# Background charge of a stacked single-electron transistor and its 1/f noise

**Goal.** I want the background charge that one moving charge in a tunnel barrier gives to the island, and then the noise spectrum from many such charges.

## 1. Model and conventions

The aluminium transistor is a vertical stack: substrate, source film, barrier, island, barrier, drain film. A gate stands beside the stack, above the source film. A distant grounded metal shell encloses everything. My premises are:

1. All metals are equipotentials, and all insulators are linear with a scalar permittivity $\varepsilon(\mathbf r)>0$.
2. The source film is an unbroken sheet that reaches the shell, so it separates the substrate from the space that holds the island.
3. Both barriers have thickness $t$ and uniform permittivity. They are wide enough that I may drop their edges and let the potential inside depend on the normal coordinate alone.
4. A fluctuator is a charge $+e$ with two sites inside a barrier, a distance $d$ apart. State 2 is the site nearer the island, and $\theta$ is the angle between the step $1\to2$ and the barrier normal pointing to the island, so $0\le\theta\le\pi/2$.
5. Fluctuators are independent classical two-state systems at temperature $T$. The state of the transistor does not alter their rates.

Here $e>0$, and the island holds $N$ excess electrons, so its net charge is $-Ne$. Spectra are one-sided in the frequency $f$: the integral of $S_q(f)$ from $0$ to $\infty$ is the variance of $q$.

## 2. Induced charge from Green reciprocity

I compare two electrostatic problems in the same geometry.

- **Problem A:** a point charge $Q$ sits at $\mathbf r_0$ in the insulator, and every conductor, island included, is at zero potential. The potential is $\psi$, with $\nabla\cdot(\varepsilon\nabla\psi)=-Q\,\delta(\mathbf r-\mathbf r_0)$.
- **Problem B:** there is no free charge in the insulator, the island is at unit potential and all other conductors are at zero. The dimensionless potential is $\varphi$, with $\nabla\cdot(\varepsilon\nabla\varphi)=0$.

Green's second identity over the insulating volume reads

$$\int\left[\varphi\,\nabla\cdot(\varepsilon\nabla\psi)-\psi\,\nabla\cdot(\varepsilon\nabla\varphi)\right]dV=\oint\varepsilon\left(\varphi\,\partial_n\psi-\psi\,\partial_n\varphi\right)dA ,$$

where $n$ points out of the insulator, into the metal. The left side is $-Q\varphi(\mathbf r_0)$. On the right, $\psi=0$ on every surface, and $\varphi$ is 1 on the island and 0 elsewhere. What remains is the integral of $\varepsilon\,\partial_n\psi$ over the island.

By Gauss's law the surface charge density of a metal is the displacement field along the normal pointing out of the metal. That normal is $-n$ and the field is $-\varepsilon\nabla\psi$, so the density is $+\varepsilon\,\partial_n\psi$. The remaining integral is therefore the charge induced on the grounded island:

$$q_{\rm ind}=-Q\,\varphi(\mathbf r_0).$$

## 3. From induced charge to background charge

The island of a transistor floats, so I have to translate. By linearity its net charge is

$$-Ne=C_\Sigma V_I-\sum_j C_jV_j+q_{\rm ind},$$

with island potential $V_I$, total capacitance $C_\Sigma$, and mutual capacitances $C_j>0$ to electrodes at $V_j$. Solving for $V_I$ gives

$$V_I=\frac{-Ne+q+\sum_jC_jV_j}{C_\Sigma},\qquad q\equiv-q_{\rm ind}=Q\,\varphi(\mathbf r_0).$$

This $q$ is the background charge. It has the sign of the external charge $Q$.

To see its role in the orthodox theory, I write $q_x=q+\sum_jC_jV_j$ and bring one electron from an electrode at zero potential to the island. The work is the integral of $V_I$ over the island charge, from $-Ne$ to $-(N+1)e$:

$$\Delta E_N=\frac{[-(N+1)e+q_x]^2-[-Ne+q_x]^2}{2C_\Sigma}=\frac{e^2}{C_\Sigma}\left(N+\frac12-\frac{q_x}{e}\right).$$

The background charge and the gate charge $C_gV_g$ enter as a sum. A jump $\delta q$ thus has the same effect on $\Delta E_N$ as a gate-voltage step $\delta q/C_g$.

## 4. The potential $\varphi$ in the stack

**Substrate.** The region below the source film is bounded by the film and the shell, both at $\varphi=0$. Multiplying $\nabla\cdot(\varepsilon\nabla\varphi)=0$ by $\varphi$ and integrating by parts over this region gives

$$\int\varepsilon|\nabla\varphi|^2dV=\oint\varepsilon\,\varphi\,\partial_n\varphi\,dA=0 .$$

Since $\varepsilon>0$, $\varphi$ is constant there, and its boundary value makes it zero. A charge in the substrate therefore gives $q=0$ wherever it sits, and its motion gives no noise in $q$. This is the screening of the island.

**Barriers.** Let $z$ run from the electrode face ($z=0$) to the island face ($z=t$), in each barrier separately. Premise 3 reduces the equation to $\varphi''(z)=0$ with $\varphi(0)=0$ and $\varphi(t)=1$, so

$$\varphi=\frac zt .$$

The permittivity has dropped out. The step from state 1 to state 2 raises $z$ by $d\cos\theta$. With $Q=e$ the background charge jumps by

$$\boxed{\;\delta q=e\,\frac{d\cos\theta}{t}\;}$$

A charge $-e$ would reverse the sign and leave $\delta q^2$ unchanged.

**Check by direct solution.** I put $Q$ at height $z$ between two grounded plates and Fourier transform along the plates, with wavenumber $k$. For a height $y>z$ the transformed potential is

$$\psi_k(y)=\frac{Q\,\sinh(kz)\,\sinh[k(t-y)]}{\varepsilon k\,\sinh(kt)} .$$

The charge density on the plate at $y=t$ is $\varepsilon\,\partial_y\psi_k=-Q\sinh(kz)/\sinh(kt)$. The total charge is the component at $k\to0$, which is $-Qz/t$. This agrees with reciprocity.

## 5. Spectrum of one fluctuator

Let $x=0$ in state 1 and $x=1$ in state 2, so the fluctuating part of $q$ comes from $x\,\delta q$. With rates $w_\uparrow$ for $1\to2$ and $w_\downarrow$ for $2\to1$, the probability $P$ of state 2 obeys

$$\dot P=w_\uparrow(1-P)-w_\downarrow P=-\frac{P-p}{\tau},\qquad \frac1\tau=w_\uparrow+w_\downarrow,\qquad p=w_\uparrow\tau .$$

Let $E$ be the asymmetry energy, the energy of state 2 minus that of state 1. It can have either sign. Detailed balance, $w_\uparrow/w_\downarrow=e^{-E/k_BT}$, gives

$$p=\frac1{1+e^{E/k_BT}},\qquad p(1-p)=\frac1{4\cosh^2(E/2k_BT)} .$$

If $x=1$ at time zero, the solution of the rate equation is $P(s)=p+(1-p)e^{-s/\tau}$. The stationary probability of that start is $p$, so for $s\ge0$

$$\langle x(0)x(s)\rangle-p^2=p\,P(s)-p^2=p(1-p)e^{-s/\tau}.$$

The one-sided spectrum is four times the cosine transform of the autocovariance over positive times:

$$S_1(f)=4\,\delta q^2p(1-p)\int_0^\infty e^{-s/\tau}\cos(2\pi fs)\,ds=\delta q^2\,p(1-p)\,\frac{4\tau}{1+(2\pi f\tau)^2}.$$

Its integral over $f$ from $0$ to $\infty$ is $\delta q^2p(1-p)$, the variance of a two-valued variable, as the convention demands.

## 6. Sum over the fluctuators

Now I state the distribution of the parameters:

- The mean number of fluctuators per unit asymmetry energy is a constant $n$, counted over both barriers and over $-\infty<E<\infty$.
- The times are log-uniform between $\tau_{\min}$ and $\tau_{\max}$: their density is $g(\tau)=1/(\Lambda\tau)$ with $\Lambda=\ln(\tau_{\max}/\tau_{\min})$.
- $E$, $\tau$ and $\delta q$ are statistically independent.

Spectra of independent fluctuators add. The mean spectrum over an ensemble of transistors is then

$$S_q(f)=n\langle\delta q^2\rangle\int_{-\infty}^{\infty}\frac{dE}{4\cosh^2(E/2k_BT)}\int_{\tau_{\min}}^{\tau_{\max}}\frac{d\tau}{\Lambda\tau}\,\frac{4\tau}{1+(2\pi f\tau)^2}.$$

**Energy integral.** Since $dp/dE=-p(1-p)/k_BT$, I can use $p$ as the variable:

$$\int_{-\infty}^{\infty}p(1-p)\,dE=k_BT\int_0^1dp=k_BT .$$

If I counted fluctuators by $|E|$ instead, their density would be $n'=2n$, and $nk_BT$ would read $n'k_BT/2$.

**Time integral.** The factors of $\tau$ cancel, and

$$\frac4\Lambda\int_{\tau_{\min}}^{\tau_{\max}}\frac{d\tau}{1+(2\pi f\tau)^2}=\frac{B(f)}{f\Lambda},\qquad B(f)=\frac2\pi\left[\arctan(2\pi f\tau_{\max})-\arctan(2\pi f\tau_{\min})\right].$$

For $u>0$ I use $\arctan u=\pi/2-\arctan(1/u)$ and $\arctan u\le u$. They bound the deviation of $B$ from 1:

$$0\le1-B(f)\le4f\tau_{\min}+\frac1{\pi^2f\tau_{\max}} .$$

For $1/\tau_{\max}\ll2\pi f\ll1/\tau_{\min}$ I set $B=1$ and obtain

$$\boxed{\;S_q(f)=\frac{n\,k_BT\,\langle\delta q^2\rangle}{f\,\ln(\tau_{\max}/\tau_{\min})}\;}$$

**Orientation average.** For a fixed $d$ and isotropic step directions, the weight on the hemisphere is $\sin\theta\,d\theta$. This gives

$$\langle\cos^2\theta\rangle=\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\frac13,\qquad\langle\delta q^2\rangle=\frac{e^2d^2}{3t^2}.$$

## 7. When does the mean describe one transistor?

The boxed spectrum is an ensemble mean, so I also want the spread between devices. I add the premise that the fluctuators form a Poisson process in their parameters. Each device has its own spectrum $S_{\rm dev}(f)=\sum_iS_{1,i}(f)$, defined by an unlimited record. Campbell's theorem gives the variance of such a sum as the integral of $S_1^2$ over the mean density:

$$\mathrm{Var}\,S_{\rm dev}=n\langle\delta q^4\rangle\int_{-\infty}^{\infty}p^2(1-p)^2dE\int_{\tau_{\min}}^{\tau_{\max}}\frac{d\tau}{\Lambda\tau}\,\frac{16\tau^2}{[1+(2\pi f\tau)^2]^2}.$$

The energy integral is $k_BT\int_0^1p(1-p)\,dp=k_BT/6$. In the time integral I set $v=2\pi f\tau$ and extend the limits to $0$ and $\infty$, under the same frequency condition as before:

$$\frac{16}{\Lambda(2\pi f)^2}\int_0^\infty\frac{v\,dv}{(1+v^2)^2}=\frac{8}{\Lambda(2\pi f)^2}=\frac{2}{\pi^2f^2\Lambda}.$$

Dividing by the square of the mean gives

$$r^2\equiv\frac{\mathrm{Var}\,S_{\rm dev}}{S_q^2}=\frac{\Lambda}{3\pi^2nk_BT}\,\frac{\langle\delta q^4\rangle}{\langle\delta q^2\rangle^2}=\frac{3\Lambda}{5\pi^2nk_BT}.$$

The last step uses $\langle\cos^4\theta\rangle=1/5$, so the ratio of moments is $(1/5)/(1/3)^2=9/5$. A single device follows the mean closely if $nk_BT\gg\Lambda$. Otherwise I average the spectra of $M$ independent devices, and the relative standard error of that average is $r/\sqrt M$.

## 8. Numerical illustration

I take a batch of $M=$ 10000 nominally identical stacked transistors at 0.3 K, with barriers 2 nm thick, and ask for the batch-averaged charge noise at 10 Hz. The fluctuator parameters are assumed: a step length $d=$ 0.3 nm, a density $n=$ 1 per meV for each transistor, and times from 10⁻⁶ s to 10⁴ s.

| Quantity | Value |
|---|---|
| Largest jump, $\delta q/e=d/t$ | 0.150 |
| Mean square jump, $\langle\delta q^2\rangle/e^2$ | 0.00750 |
| $nk_BT$ | 0.0259 |
| $\Lambda$ | 23.0 |
| Upper bound on $1-B$ | 4.10 × 10⁻⁵ |
| Device-to-device relative spread, $r$ | 7.36 |

The frequency lies inside the 1/f window, as the bound on $1-B$ shows. The spread $r$ exceeds 1, so the mean is no forecast for a single transistor of this model. For the batch average the relative standard error $r/\sqrt M$ is 7.4 percent.

The boxed formula gives

$S_q=$ 8.42 × 10⁻⁷ $e^2/\mathrm{Hz}$, or $\sqrt{S_q}=$ 9.18 × 10⁻⁴ $e/\sqrt{\mathrm{Hz}}$ at 10 Hz.

This is the model's mean charge noise from the barriers. By section 4, charges moving in the substrate add nothing to it.

The full mean spectrum flattens below $f=1/(2\pi\tau_{\max})$ and falls more steeply than $1/f$ above $1/(2\pi\tau_{\min})$, while well between these frequencies it coincides with the boxed formula. The plot shows $S_q(f)$ with the factor $B(f)$ of section 6 and with $B=1$, for $T=$ 0.3 K, $t=$ 2 nm, $d=$ 0.3 nm, $n=$ 1 per meV, and times from 10⁻⁶ s to 10⁴ s.

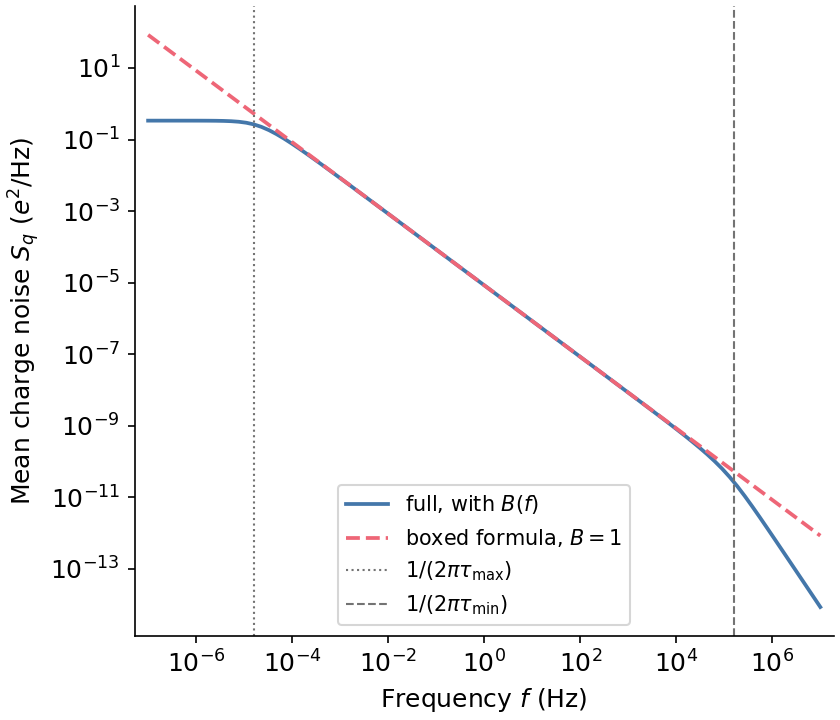

